KIRK TEST WITH CIRCULAR PADS: LIMITS AND SCALING

The result. An opaque disc of radius R sits at the centre of an unbounded clear field. F(R) is the scattered intensity at the disc centre divided by the clear-field intensity. All lengths are taken in the image plane. For an isotropic, position-independent scatter kernel P(r),

P(R) = −(1/(2πR)) dF/dR,

and P = K/r^p with p > 2 gives

F(R) = 2πK R^(2−p)/(p−2).

[1] Beside "F(R)": what is being added up
Take incoherent illumination, so that the image is linear in the mask's transmitted intensity. A mask point then spreads as (1−T)A(r) + P(r), where A is the diffraction spot of unit integral and T = ∫P d²r is the scattered fraction. The clear-field intensity is 1. The disc removes all sources with r < R, which leaves the scattered part

F(R) = 2π ∫_R^∞ P(r) r dr.

For continuous P, differentiation with respect to the lower limit gives −2πR P(R), hence the inversion. The diffraction part returns in [6].

[2] Beside "K": dimensions
F is a number, P an inverse area and K a length to the power p−2. Dimensional analysis allows any function of K R^(2−p); linearity in K makes it a proportionality, and the integral supplies 2π/(p−2). On log-log axes F has slope 2−p and P has slope −p. The power law exceeds F = 1 below R = [2πK/(p−2)]^(1/(p−2)), although F ≤ T ≤ 1. It therefore needs a core.

[3] Beside "K/r^p": small discs
Let P = K/(r²+a²)^(p/2). Integration gives

F = T(1+R²/a²)^((2−p)/2), T = 2πK a^(2−p)/(p−2).

R ≪ a: F = T[1 − (p−2)R²/(2a²) + …]
R ≫ a: F = T(a/R)^(p−2) [1 − (p−2)a²/(2R²) + …]

The leading forms cross at R = a. For R ≫ a the relative correction to P is −pa²/(2R²), which is p/(p−2) times that of F.

The model used for numbers has assumed values p = 2.5, a = 1 µm and T = 0.02. At R = 2 µm the core lowers F by 5.43 % from the power law.

[4] Beside "unbounded": large discs
A clear field of finite radius L gives F_L(R) = F(R) − F(L), with the same normalisation. At fixed L the derivative is unchanged, so the inversion survives. The power law becomes

F_L = 2πK[R^(2−p) − L^(2−p)]/(p−2).

R ≪ L: the relative loss is (R/L)^(p−2).
R → L, with δ = 1 − R/L: F_L = 2πK L^(2−p) δ[1 + (p−1)δ/2 + …].

Half the signal is lost at R = L·2^(−1/(p−2)). For an assumed L = 10 mm this is 2.50 mm. At R = 500 µm the loss is already 22.4 %, and the local slope of log F_L would suggest an exponent

2 + (p−2)/[1 − (R/L)^(p−2)] = 2.64

instead of 2.5.

[5] Beside "p > 2": approach to the limit
Put ε = p−2 and Λ = ln(L/R). Then

F_L = 2πK R^(−ε) (1 − e^(−εΛ))/ε.

εΛ ≪ 1: F_L = 2πK R^(−ε) Λ[1 − εΛ/2 + …], logarithmic at p = 2.
εΛ ≫ 1: the unbounded result returns, with relative correction −e^(−εΛ).

The crossover εΛ = 1 lies at p = 2.12 for R = 2 µm and at p = 2.33 for R = 500 µm. The model's p is above both.

[6] Beside "scattered": diffraction at 248 nm
For an aberration-free circular pupil of assumed numerical aperture NA = 0.6, let v = 2πNA R/λ. In an unbounded field diffraction adds (1−T)D, where D = J₀²(v) + J₁²(v).

v ≪ 1: D = 1 − v²/4 + …
v ≫ 1: D = (2/(πv))[1 − cos(2v)/(2v) + …]

For 2 < p < 3 the leading large-R forms of diffraction and scatter cross at

R× = a[(1−T)λ/(π² NA a T)]^(1/(3−p)) = 4.21 µm.

Differentiating these forms gives kernels that cross at (p−2)^(−1/(3−p)) R× = 16.8 µm. Diffraction thus disturbs the recovered P out to larger radii than it disturbs F.

Model values, in percent of the clear field:

R = 2 µm: F = 1.34; F_L = 1.32; (1−T)D = 2.07
R = 20 µm: F = 0.447; F_L = 0.427; (1−T)D = 0.205
R = 500 µm: F = 0.0894; F_L = 0.0694; (1−T)D = 0.00821

Diffraction exceeds F at the smallest disc and lies below it at the largest.

The comparison of scatter with diffraction is plotted here against disc radius for p = 2.5, a = 1 µm, T = 0.02, L = 10 mm, NA = 0.6 and λ = 248 nm, with diffraction drawn in its leading large-v form, without the small ripple. Diffraction falls more steeply than F and crosses it close to R×. Towards R = L the finite field pulls F_L increasingly below F.

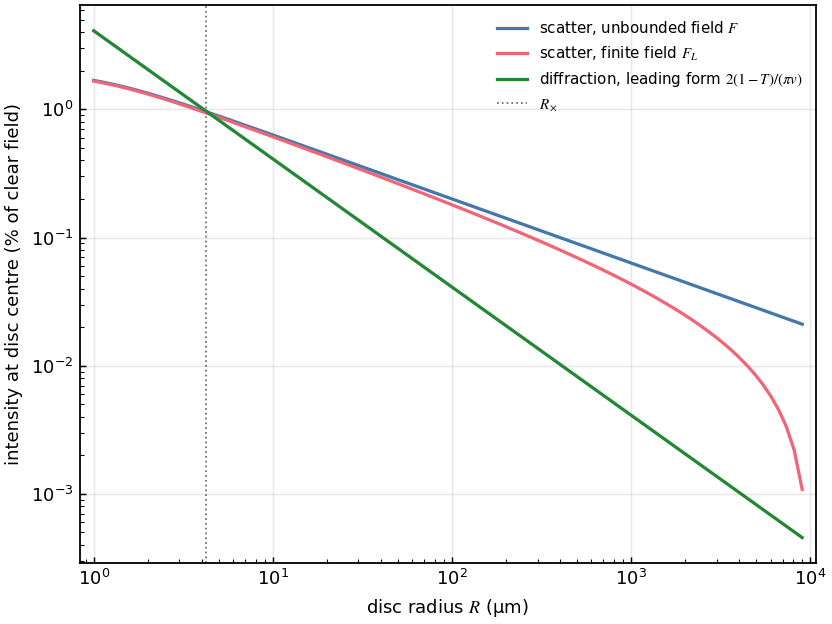

[7] Beside "dF/dR": finite steps
Two discs R₁ < R₂ give [F(R₁) − F(R₂)]/[π(R₂² − R₁²)], the area mean of P over the annulus. Assign it to the radius √(R₁R₂) and put s = ½ ln(R₂/R₁). For the power law, the estimate divided by the true P is

Q = 2 sinh((p−2)s)/[(p−2) sinh(2s)].

s ≪ 1: Q = 1 + p(p−4)s²/6 + …
s ≫ 1, 2 < p < 4: Q = (2/(p−2)) e^(−(4−p)s) [1 − e^(−2(p−2)s) + …]

The leading forms cross at R₂/R₁ = (2/(p−2))^(2/(4−p)) = 6.35. Radii that double from disc to disc give Q = 0.929; dividing the estimate by Q removes this bias.